Dear colleague,

The response of the cluster amplitudes enters the slope of an ionised-state energy along the N₂⁺ bond through one linear equation per electronic state. I derive that equation for equation-of-motion coupled-cluster (EOM-CC) theory. I then work it out for the X, A and B states of an N₂⁺-like model.

1. PREMISES AND CONVENTIONS

All orbitals and parameters are real, and x is a nuclear coordinate. In an orthonormal spin-orbital basis

H = V_nn + Σ_pq h_pq p†q + ¼ Σ_pqrs g_pqrs p†q†sr,   g_pqrs = ⟨pq||rs⟩.

The reference |0⟩ is a Hartree–Fock determinant with occupied orbitals i, j and virtual orbitals a, b. Its Fock matrix therefore satisfies f_ai = h_ai + Σ_j g_ajij = 0.

The cluster operator is T = Σ_μ t_μ τ_μ. Each τ_μ moves electrons from occupied to virtual orbitals, so all the τ_μ commute. With |μ⟩ = τ_μ|0⟩ orthonormal and H̄ = e^(−T) H e^(T), the amplitudes solve

Ω_μ = ⟨μ|H̄|0⟩ = 0.

The target state is built from orthonormal configurations |I⟩ = ρ_I|0⟩, with R = Σ_I r_I ρ_I and L = Σ_I l_I ρ_I†. The choice of ρ_I defines the variant:

EE: the identity and number-conserving, spin-projection-conserving excitations;
IP: one hole (1h), and two holes with one particle (2h1p);
EA: one particle, and two particles with one hole;
SF: excitations that change the spin projection.

The coefficients solve

Σ_J ⟨I|H̄|J⟩ r_J = E r_I,   Σ_I l_I ⟨I|H̄|J⟩ = E l_J,   Σ_I l_I r_I = 1.

Here E is the total energy of the target state. I assume that E is a nondegenerate root within its symmetry and that the linear systems below are nonsingular. All quantities then vary differentiably with x.

2. WHAT IS STATIONARY AND WHAT IS NOT

Contracting the right equation with l gives E = ⟨0|L H̄ R|0⟩. Take the functional

F = ⟨0|L H̄ R|0⟩ + E (1 − Σ_I l_I r_I),

with E as the multiplier of the normalisation. Its derivatives with respect to l_I and r_J are the right and left equations, which are satisfied. F is stationary in L and R.

For the amplitudes, commutation of the τ_μ gives ∂e^(T)/∂t_μ = τ_μ e^(T) and ∂e^(−T)/∂t_μ = −τ_μ e^(−T). Since τ_μ also commutes with e^(±T),

∂H̄/∂t_μ = H̄ τ_μ − τ_μ H̄ = [H̄, τ_μ].

Hence

∂F/∂t_μ = ⟨0|L [H̄, τ_μ] R|0⟩ ≡ q_μ.

The equations for L, R and T do not set q_μ to zero. The commutator is taken with the full operators, before projection, because τ_μ R|0⟩ can leave the truncated space.

3. THE MULTIPLIERS

Add the amplitude equations as constraints:

𝓛 = F + Σ_ν Z_ν Ω_ν.

Differentiating the constraint gives the CC Jacobian,

A_νμ = ∂Ω_ν/∂t_μ = ⟨ν|[H̄, τ_μ]|0⟩.

Requiring ∂𝓛/∂t_μ = 0 therefore gives

Σ_ν Z_ν A_νμ = −⟨0|L [H̄, τ_μ] R|0⟩.   (the multiplier equation)

Z multiplies A from the left. Along the true solution Ω stays zero, so Ω^x + A dt/dx = 0, where the superscript x means differentiation at fixed amplitudes. Consequently

Σ_ν Z_ν Ω_ν^x = −q A⁻¹ Ω^x = Σ_μ q_μ dt_μ/dx.

One vector Z per state thus replaces the amplitude derivatives for every nuclear coordinate.

4. ORBITALS AND EFFECTIVE DENSITIES

Carry the orbitals from geometry to geometry by symmetric orthonormalisation, followed by a rotation with parameters κ. I take excitation spaces that are complete within each excitation rank. Occupied–occupied and virtual–virtual rotations then leave E unchanged and may be set to zero. The remaining κ_ai are fixed by f_ai = 0. Add Σ_ai z_ai f_ai to 𝓛 and demand stationarity in κ:

Σ_bj z_bj ∂f_bj/∂κ_ai = −∂/∂κ_ai [⟨0|L H̄ R|0⟩ + Σ_ν Z_ν Ω_ν].

Because f does not contain t, the equation for Z is unchanged and is solved first.

All constraints hold at every x, so 𝓛 = E at every x. Since 𝓛 is stationary in l, r, t and κ, only its explicit dependence on x survives in dE/dx. Define

γ_pq = ⟨0|L e^(−T) p†q e^(T) R|0⟩ + Σ_ν Z_ν ⟨ν|e^(−T) p†q e^(T)|0⟩,
Γ_pqrs = the same expression with p†q†sr in place of p†q.

The scalar V_nn has coefficient Σ_I l_I r_I = 1, because ⟨ν|0⟩ = 0. Therefore

dE/dx = V_nn^x + Σ_pq γ_pq h_pq^x + ¼ Σ_pqrs Γ_pqrs g_pqrs^x + Σ_ai z_ai (h_ai^x + Σ_j g_ajij^x).

In this line the superscript x denotes differentiation at κ = 0 and includes the change of the orthonormalisation. The last sum can be absorbed into γ and Γ, which gives the fully relaxed effective densities.

The variant enters through L and R alone. The reference equations, A and the algebra above are common to EE, IP, EA and SF.

5. AN N₂⁺-LIKE MODEL

The model has three doubly occupied orbitals, 1 (σg), 2 (one πu component) and 3 (σu), and one empty orbital v (the πg component in the same plane). I assign holes in 1, 2 and 3 to X, A and B. The four orbitals have different symmetries, which the bond stretch x preserves. Single excitations and orbital rotations therefore vanish, and so does the z term.

Define P_p† = p↑†p↓† and S_pq† = (p↑†q↓† + q↑†p↓†)/√2. The model Hamiltonian is

H = E₀(x) + Σ_p ε_p (n_p − n_p⁰) + K Σ_(p≠q) P_p†P_q + V Σ_k (S_kv†S_ij + S_ij†S_kv).

Here n_p⁰ is the reference occupation, and k, i, j are the three occupied orbitals in some order, with one term for each k. Energies are counted from E₀, and x = 0 is taken as a stationary point of E₀. The assumed parameters at x = 0, with their assumed slopes, are:

ε₁ = −16 eV, slope 1 eV/Å
ε₂ = −17 eV, slope 6 eV/Å
ε₃ = −20 eV, slope −3 eV/Å
ε_v = 4 eV, slope −6 eV/Å
K = 2 eV, slope 1 eV/Å
V = 3 eV, slope −1 eV/Å

Reference amplitudes. Symmetry leaves T = Σ_i t_i P_v†P_i. Two such excitations would fill v twice, so T² = 0. The V terms vanish on the reference and on its pair excitations, because each would create an electron in a full orbital. With s = t₁ + t₂ + t₃, projection of (1 − T)H(1 + T)|0⟩ gives

Ω_i = K + 2(ε_v − ε_i) t_i + K(s − t_i) − K s t_i = 0,
A_ij = δ_ij [2(ε_v − ε_i) − K − K s] + K − K t_i.

The CC energy is K s. The solution is t₁ = −0.0457, t₂ = −0.0434, t₃ = −0.0378.

Ionised configurations. Let |k⟩ be the reference without its k↓ electron. The V term leads from |k⟩ to the normalised 2h1p state |s⟩ = √2 S_kv†S_ij|k⟩. S_ij acting on two full orbitals gives norm 1. With k↑ occupied, one of the two terms of S_kv† survives, so ⟨s|H|k⟩ = V/√2.

T also brings in |ki⟩ = P_v†P_i|k⟩, which couples to |s⟩ through S_ik†S_jv. Remove the common factor −k↓†/√2 and the common filled orbitals. The two states reached are then

from |k⟩: v↑†(i↓†j↑† − i↑†j↓†)/√2,
from |ki⟩: i↑†(v↓†j↑† − v↑†j↓†)/√2.

They share one determinant, with opposite signs, so their overlap is −1/2. Hence ⟨s|H|ki⟩ = −V/(2√2), and the same holds for |kj⟩ because |s⟩ is symmetric in i and j. The pair term gives ⟨k|H|ki⟩ = K.

T annihilates |s⟩, where v is already occupied, and it annihilates ⟨k| and ⟨s| from the right. In the basis |k⟩, |s⟩ the matrix of H̄ − E₀ is therefore

M₁₁ = −ε_k + K(t_i + t_j),   M₁₂ = V/√2,
M₂₁ = (V/√2)[1 − (t_i + t_j)/2],   M₂₂ = ε_v − ε_i − ε_j.

A second 2h1p doublet has i and j coupled to a triplet. H̄ has no element leading from it to |k⟩ or |s⟩, so its left coefficient is zero for the root used here. It contributes to neither the energy nor the gradient.

State vectors. I take the lower root,

E = (M₁₁ + M₂₂)/2 − √[(M₁₁ − M₂₂)²/4 + M₁₂M₂₁].

With ρ = (E − M₁₁)/M₁₂ and λ = M₁₂/(E − M₂₂), the vectors are

r = (1, ρ),   l = (1, λ)/(1 + λρ).

The right-hand side of the multiplier equation needs

q_j = [K − λV/(2√2)]/(1 + λρ) for j ≠ k,   q_k = 0.

For X, q₂ = q₃ = 2.07 eV. The energy is thus not stationary in T. Solving Z A = −q gives Z₁ = 0.00455, Z₂ = −0.0472 and Z₃ = −0.0411.

Gradient. The general formula reduces to

dE/dx = Σ_IJ l_I M_IJ^x r_J + Σ_i Z_i Ω_i^x,
Ω_i^x = K^x (1 + s − t_i − s t_i) + 2(ε_v^x − ε_i^x) t_i.

The coefficients of the parameter slopes are the model's effective densities. At x = 0 the results are as follows, with the ionisation energy E − K s in eV and slopes in eV/Å:

State | ionisation energy | fixed-T slope | Z term | dE/dx
X | 15.907 | -1.0162 | -0.1316 | -1.1477
A | 16.886 | -5.9331 | -0.1148 | -6.0479
B | 19.806 | 2.8459 | -0.1647 | 2.6812

As a check, I solved the amplitude and EOM equations afresh at x = ±0.001 Å and took central differences of E. They give -1.1477, -6.0479 and 2.6812 eV/Å for X, A and B, in agreement with the last column. These slopes belong to the model with its assumed parameters. The Z term supplies the difference between the fixed-T slope and the slope of the recomputed energy.

The straight line given by the Z term of X is tangent at x = 0 to the energy contributed by the amplitude response, and the two separate as the bond is stretched or compressed further. The curve is E with T solved afresh at each x, minus E at the same x with T kept at its x = 0 solution. The model parameters vary linearly with x, with their assumed slopes held fixed.

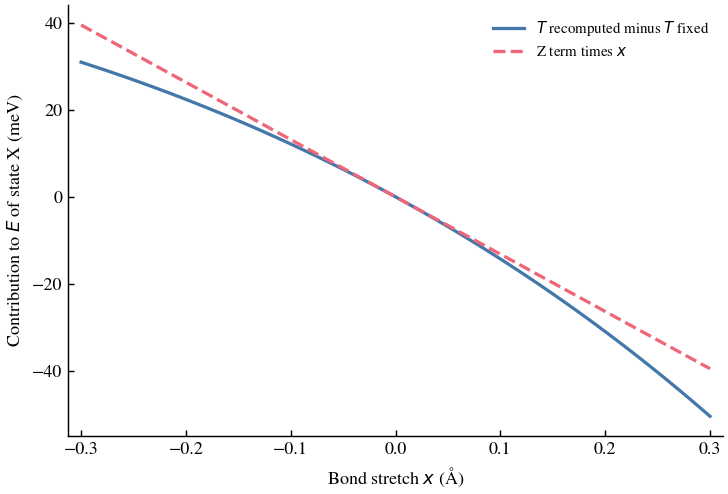

